\section*{Purging water from a polyimide film: predict the response}

Consider a vapour-phase infiltration process that alternates doses of a metal precursor and of water. After the water dose, a purge must lower the water content of the polymer before the metal precursor returns. The question is this: if one condition of the purge is changed, how does the required time, or the water left after a fixed time, change? Cover each answer until you have written down a sign and a size.

\subsection*{The film and its premises}

A model polyimide film of thickness $h$ lies on a substrate that water cannot enter. Let $z$ run from the substrate, $z=0$, to the swept surface, $z=h$. The premises are:
\begin{itemize}
\item the water dose has filled the film uniformly to the concentration $c_0$;
\item water moves by Fickian diffusion with a diffusivity $D$ that depends on neither position nor concentration;
\item no water is bound, consumed or produced during the purge, and $h$ stays constant;
\item the purge gas holds the water concentration just inside the surface at zero.
\end{itemize}
For $t>0$ these premises read
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial z^2},\qquad
\left.\frac{\partial c}{\partial z}\right|_{z=0}=0,\qquad c(h,t)=0,\qquad c(z,0)=c_0 .
\end{equation}

\textbf{Predict the next step.} Which cosines satisfy both boundary conditions?

A cosine has zero slope at $z=0$. It vanishes at $z=h$ if its wavenumber is $k_n=(2n+1)\pi/(2h)$ with $n=0,1,2,\dots$ The diffusion equation makes each such mode decay as $e^{-Dk_n^2t}$. Projecting the uniform initial profile on the modes, with $\int_0^h\cos^2(k_nz)\,dz=h/2$ and $\int_0^h\cos(k_nz)\,dz=(-1)^n/k_n$, gives
\begin{equation}
c(z,t)=c_0\sum_{n=0}^{\infty}\frac{2(-1)^n}{k_nh}\cos(k_nz)\,e^{-Dk_n^2t}.
\end{equation}
Integrate over the film and divide by the initial content $c_0h$. The fraction of water that remains is
\begin{equation}
f(t)=\sum_{n=0}^{\infty}\frac{8}{\pi^2(2n+1)^2}\,e^{-(2n+1)^2t/\tau},\qquad
\tau=\frac{4h^2}{\pi^2D}.
\end{equation}
The time $\tau$ is the time constant of the slowest mode. The next mode decays nine times as fast, so the first term takes over at late times. Setting that term equal to a small target fraction $\varepsilon$ gives the purge time
\begin{equation}
t_{\mathrm p}=\tau\ln\frac{8}{\pi^2\varepsilon}
=\frac{4h^2}{\pi^2D}\ln\frac{8}{\pi^2\varepsilon}.
\end{equation}

How much water do the dropped terms represent? Put $x=e^{-t_{\mathrm p}/\tau}=\pi^2\varepsilon/8$, which is less than 1. Since $\sum_{n\ge0}(2n+1)^{-2}=\pi^2/8$, and every dropped term carries at least eight further powers of $x$,
\begin{equation}
0<\frac{f(t_{\mathrm p})}{\varepsilon}-1
=\sum_{n=1}^{\infty}\frac{x^{(2n+1)^2-1}}{(2n+1)^2}
\le\left(\frac{\pi^2}{8}-1\right)x^8 .
\end{equation}

\subsection*{The reference purge}

Take $h=$ 1000 nm, a target $\varepsilon=$ 0.01 and a film temperature of 390 K. The diffusivity at this temperature is an assumed model parameter, $D=$ 100000 nm$^2$/s. The time constant is then $\tau=$ 4.05 s, and the purge takes $t_{\mathrm p}=$ 17.8 s. The bound above puts the dropped terms below one millionth of the remaining water. Each change below starts again from this reference.

\subsection*{Change 1: twice the thickness, same target fraction}

\textbf{Predict.} Does the purge take twice as long?

\textbf{Reasoning.} At the same mean concentration, doubling the thickness halves the concentration gradient, and with it the outward flux. The film also contains twice as much water per area. Half the flux must empty twice the content, so the fractional rate of loss falls to one quarter. The time should rise fourfold.

\textbf{Calculation.} The logarithm is unchanged, and $\tau$ contains $h^2$:
\begin{equation}
\frac{t_{\mathrm p}(2h)}{t_{\mathrm p}(h)}=\frac{(2h)^2}{h^2}=4 .
\end{equation}
The purge now takes 71.3 s.

\subsection*{Change 2: twice the thickness, same purge time}

Now the recipe keeps the reference purge time although the film is twice as thick.

\textbf{Predict.} Does the remaining fraction rise fourfold, or by more?

\textbf{Reasoning.} The reference purge lasts 4.40 time constants of the original film. The time constant of the thick film is four times as long, so the same purge lasts 1.10 of its time constants. The loss of three quarters of the exponent acts on an exponential. The fraction should rise by much more than four.

\textbf{Calculation.} Replacing $\tau$ by $4\tau$ in the first term gives
\begin{equation}
f'=\frac{8}{\pi^2}\,e^{-t_{\mathrm p}/(4\tau)}
=\frac{8}{\pi^2}\left(\frac{\pi^2\varepsilon}{8}\right)^{1/4}.
\end{equation}
The remaining fraction is 0.270, compared with the target of 0.01. The bound on the dropped terms, with $x$ replaced by $x^{1/4}$, is here $(\pi^2/8-1)x^2$, which is below one part in ten thousand. Because the thick film also began with twice the water per area, the water left per area is 54.0 times that in the reference film.

How does the gap between the two films develop during the purge? The plot shows the remaining fraction $f(t)$ from the full series for the reference thickness $h=$ 1000 nm and for $2h$, both with $D=$ 100000 nm$^2$/s. The curves separate steadily on the logarithmic scale, and when the reference film reaches its target, the thick film is still far above it.

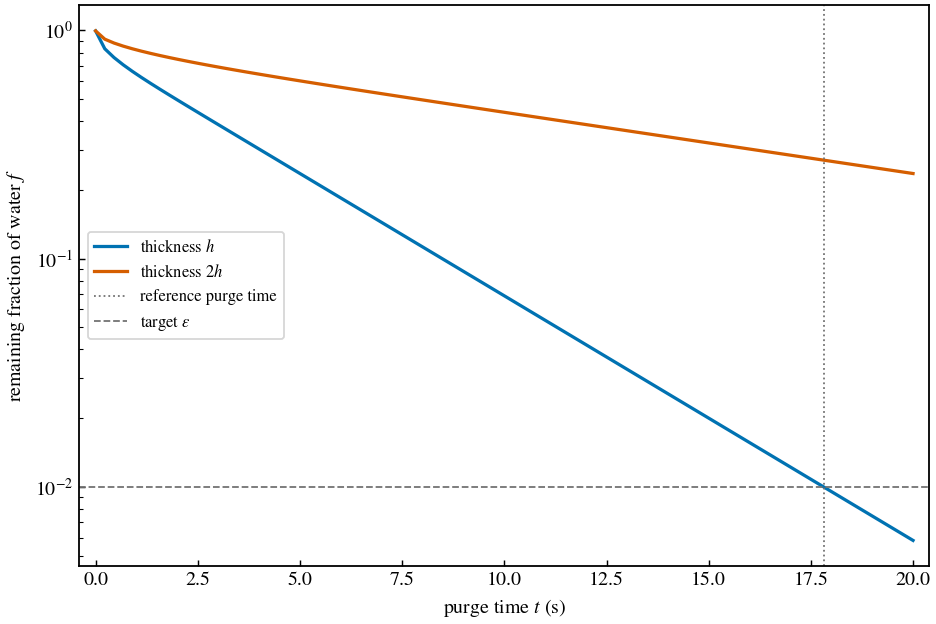

\subsection*{Change 3: a target ten times stricter}

\textbf{Predict.} The permitted fraction falls from $\varepsilon$ to $\varepsilon/10$. Is the purge ten times as long?

\textbf{Reasoning.} Less water may remain, so the time rises. Near the end of the purge, the content falls by a factor $e$ during each $\tau$. Since $e^2<10<e^3$, the extra time should lie between $2\tau$ and $3\tau$.

\textbf{Calculation.} Subtract the two purge times:
\begin{equation}
\Delta t=\tau\ln\frac{80}{\pi^2\varepsilon}-\tau\ln\frac{8}{\pi^2\varepsilon}=\tau\ln10 .
\end{equation}
The increase is 9.33 s, or 52.4 \% of the reference time. The total is 27.1 s. The starting target has cancelled from $\Delta t$: within the one-term result, each further factor of ten costs the same extra time.

\subsection*{Change 4: twice the initial water concentration}

A different water dose fills the film uniformly to $2c_0$.

\textbf{Predict.} Give two answers: one for the same remaining fraction, and one for the same remaining amount.

\textbf{Reasoning.} The diffusion equation and its boundary conditions are linear. Doubling the initial concentration therefore doubles the concentration everywhere at every later time. The fraction $f(t)$ is unchanged, and so is the time to reach a given fraction. If the permitted amount is fixed instead, the film needs one further halving. Since $2<e$, this takes less than one $\tau$.

\textbf{Calculation.} For the same fraction, $\Delta t=0$. For the same amount, the target fraction becomes $\varepsilon/2$, hence
\begin{equation}
\Delta t=\tau\ln2 .
\end{equation}
This adds 2.81 s and brings the purge to 20.6 s.

\subsection*{Change 5: a warmer film}

The film is purged at 430 K instead of 390 K. Let its diffusivity follow an Arrhenius law with an assumed activation energy $E=$ 0.4 eV.

\textbf{Predict.} Which part of the purge formula responds, the prefactor or the logarithm?

\textbf{Reasoning.} The target fraction is fixed, so the logarithm stays. A positive activation energy makes $D$ rise with temperature, and the purge becomes shorter. With $T_1$ and $T_2$ for the lower and higher temperatures,
\begin{equation}
\frac1{T_1}-\frac1{T_2}=\frac{T_2-T_1}{T_1T_2}<\frac{T_2-T_1}{T_1^2}.
\end{equation}
The speed-up must therefore be smaller than $\exp[E(T_2-T_1)/(k_{\mathrm B}T_1^2)]=$ 3.39.

\textbf{Calculation.} Since $t_{\mathrm p}\propto1/D$,
\begin{equation}
\frac{t_{\mathrm p}(T_2)}{t_{\mathrm p}(T_1)}
=\exp\!\left[-\frac{E}{k_{\mathrm B}}\left(\frac1{T_1}-\frac1{T_2}\right)\right].
\end{equation}
The purge is shorter by a factor of 3.03 and takes 5.89 s.

\subsection*{Change 6: both faces swept}

The film is now freestanding. Its thickness is still $h$, but the purge gas holds the concentration at zero on both faces.

\textbf{Predict.} There are twice as many exits. Is the time halved?

\textbf{Reasoning.} The initial profile and the boundary conditions are symmetric about the midplane, so no water crosses it. Each half behaves as a film of thickness $h/2$ sealed on one side. Halving the effective thickness should quarter the time.

\textbf{Calculation.} Put $h/2$ for $h$ in the purge formula:
\begin{equation}
t_{\mathrm{both}}=\frac{4(h/2)^2}{\pi^2D}\ln\frac{8}{\pi^2\varepsilon}
=\frac{t_{\mathrm p}}4 .
\end{equation}
The purge takes 4.45 s.

\subsection*{Test yourself: thickness with a fixed permitted amount}

The supported film is made twice as thick and is again filled to $c_0$. This time the permitted water \emph{per area} is the same as in the reference film.

\textbf{Predict.} Is the purge time multiplied by four, by less, or by more?

\textbf{Reasoning.} Diffusion alone supplies the factor of four found in Change 1. The thick film also starts with twice the water per area, so the permitted amount is half the former fraction. This requires one further halving, as in Change 4, but now at the slower pace of the thick film. The factor must exceed four.

\textbf{Calculation.} Replace $\tau$ by $4\tau$ and $\varepsilon$ by $\varepsilon/2$:
\begin{equation}
t=4\tau\ln\frac{16}{\pi^2\varepsilon}
=4t_{\mathrm p}+4\tau\ln2 .
\end{equation}
The purge takes 82.5 s, which is 4.63 times the reference time. The thickness enters twice: through the square in the time constant, and through the fraction that corresponds to a fixed amount per area.